\section*{Appendix: Diffusion and wall loss of SiH$_3$ from two decay times}

\paragraph{Model and data.}
After a discharge is switched off, SiH$_3$ radicals diffuse between identical infinite plates at $z=\pm l$. The diffusion coefficient $D$ and wall loss speed $s$ are taken as constant and independent of the gap, and gas-phase reactions as absent. The density obeys $\partial_t n=D\,\partial_z^2n$, with $\mp D\,\partial_z n=sn$ at $z=\pm l$. The slowest mode, $n\propto e^{-t/\tau}\cos(xz/l)$, has
\begin{equation}
\frac1\tau=\frac{Dx^2}{l^2},\qquad x\tan x=B\equiv\frac{sl}{D},\qquad 0<x<\frac\pi2 .
\label{eq:mode}
\end{equation}

The following rounded data are made up for this exercise. At 200 Pa and $T=500$ K, half-gaps $l_1=2$ mm and $l_2=8$ mm give late-time decay times $\tau_1=0.079$ ms and $\tau_2=0.69$ ms. These carry independent relative standard errors $\sigma=2$\%; other inputs are treated as error-free. We seek $D$ and $s$.

\paragraph{Series-resistance formula.}
Adding the limiting lifetimes for $B\to\infty$ and $B\to0$ gives
\begin{equation}
\tau_a=\frac{4l^2}{\pi^2D}+\frac ls,\qquad
\frac{\tau_a}{\tau}=f(x)=\frac{4x^2}{\pi^2}+x\cot x .
\label{eq:series}
\end{equation}
Since $x\cot x=1-2\sum_{m\ge1}\zeta(2m)(x/\pi)^{2m}$, $f$ is strictly concave in $x^2$. It tends to 1 at both ends, so it exceeds 1 between them and has a single maximum. Solving $f'=0$ gives $f=1.051$ at $B=2.55$. The rate $1/\tau_a$ is therefore low for every finite positive $B$, by at most 4.82\%.

\paragraph{Inversion.}
Define $\rho=l_2/l_1>1$ and $q=x_2/x_1=\rho\sqrt{\tau_1/\tau_2}$. Because $B_2/B_1=\rho$, we need $q>1$ and
\begin{equation}
\frac{q\tan(qx_1)}{\tan x_1}=\rho .
\end{equation}
As $d\ln\tan y/d\ln y=2y/\sin2y$ increases with $y$, the left side rises monotonically from $q^2$ to infinity on $0<x_1<\pi/(2q)$. A unique solution thus exists precisely when $\rho<\tau_2/\tau_1<\rho^2$. The data satisfy this and give $x_1=1.004$, $x_2=1.359$, whence
\begin{equation}
D=\frac{l_1^2}{\tau_1x_1^2}=503\ \mathrm{cm^2/s},\qquad
s=\frac{D}{l_1}\,x_1\tan x_1=39.6\ \mathrm{m/s}.
\end{equation}

Take the flux incident on a wall as $n\bar v/4+sn/2$, with $\bar v=\sqrt{8k_BT/(\pi M)}$ and $M=31.1$ amu. Equating the lost fraction $\beta$ of this flux to $sn$ gives $\beta=4s/(\bar v+2s)=0.239$.

\paragraph{Propagation of errors.}
Differentiating Eq.~\eqref{eq:mode} at fixed $l$ yields
\begin{equation}
-\delta\ln\tau=(1-w)\,\delta\ln D+w\,\delta\ln s,\qquad
w=2\frac{d\ln x}{d\ln B}=\frac{2B}{B+B^2+x^2}.
\end{equation}
Here $w_1=0.622$ and $w_2=0.263$. With $\epsilon_i=\delta\ln\tau_i$, to first order,
\begin{equation}
\delta\ln D=\frac{w_2\epsilon_1-w_1\epsilon_2}{w_1-w_2},\qquad
\delta\ln s=\frac{(1-w_1)\epsilon_2-(1-w_2)\epsilon_1}{w_1-w_2}.
\end{equation}
Adding the independent contributions in quadrature gives
\begin{equation}
\frac{\sigma_D}{D}=\sigma\frac{\sqrt{w_1^2+w_2^2}}{w_1-w_2},\qquad
\frac{\sigma_s}{s}=\sigma\frac{\sqrt{(1-w_1)^2+(1-w_2)^2}}{w_1-w_2},
\end{equation}
or 3.8\% and 4.6\%; both diverge as the gaps become equal. Since $\delta\ln\beta=(1-\beta/2)\,\delta\ln s$, the standard error of $\beta$ is 0.010.

\paragraph{Bias from the series formula.}
Setting $\tau_a=\tau_i$ in Eq.~\eqref{eq:series} makes $\tau_i/l_i$ linear in $l_i$. The slope and intercept give
\begin{equation}
D_a=\frac{4(l_2-l_1)}{\pi^2(\tau_2/l_2-\tau_1/l_1)},\qquad
s_a=\frac{\rho-1}{\rho\tau_1/l_1-\tau_2/l_2},
\end{equation}
or 520 cm$^2$/s and 41.8 m/s, high by 3.5\% and 5.6\%. Replacing each $\tau_i$ by $f(x_i)\tau_i$, with $f(x_1)=1.048$ and $f(x_2)=1.041$, recovers $D$ and $s$. The bias in $s$ exceeds both its standard error and the largest rate error of 4.82\%, so the bound on the rate does not carry over to the inferred parameters.

How close do the two gaps come to the worst case of the series formula? The plot shows $f=\tau_a/\tau$, which depends on $B=sl/D$ alone: it tends to 1 for both wall-limited loss (small $B$) and diffusion-limited loss (large $B$), and peaks at 1.051 for $B=2.55$. The two gaps, marked at $B_1=1.58$ and $B_2=6.31$, lie on either side of this peak, where the formula overestimates both lifetimes by nearly the largest possible amount.

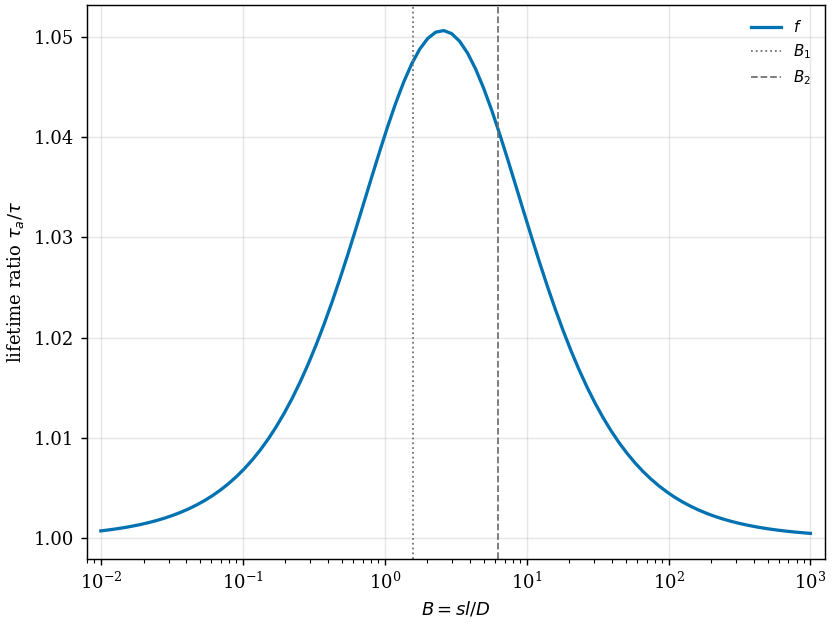

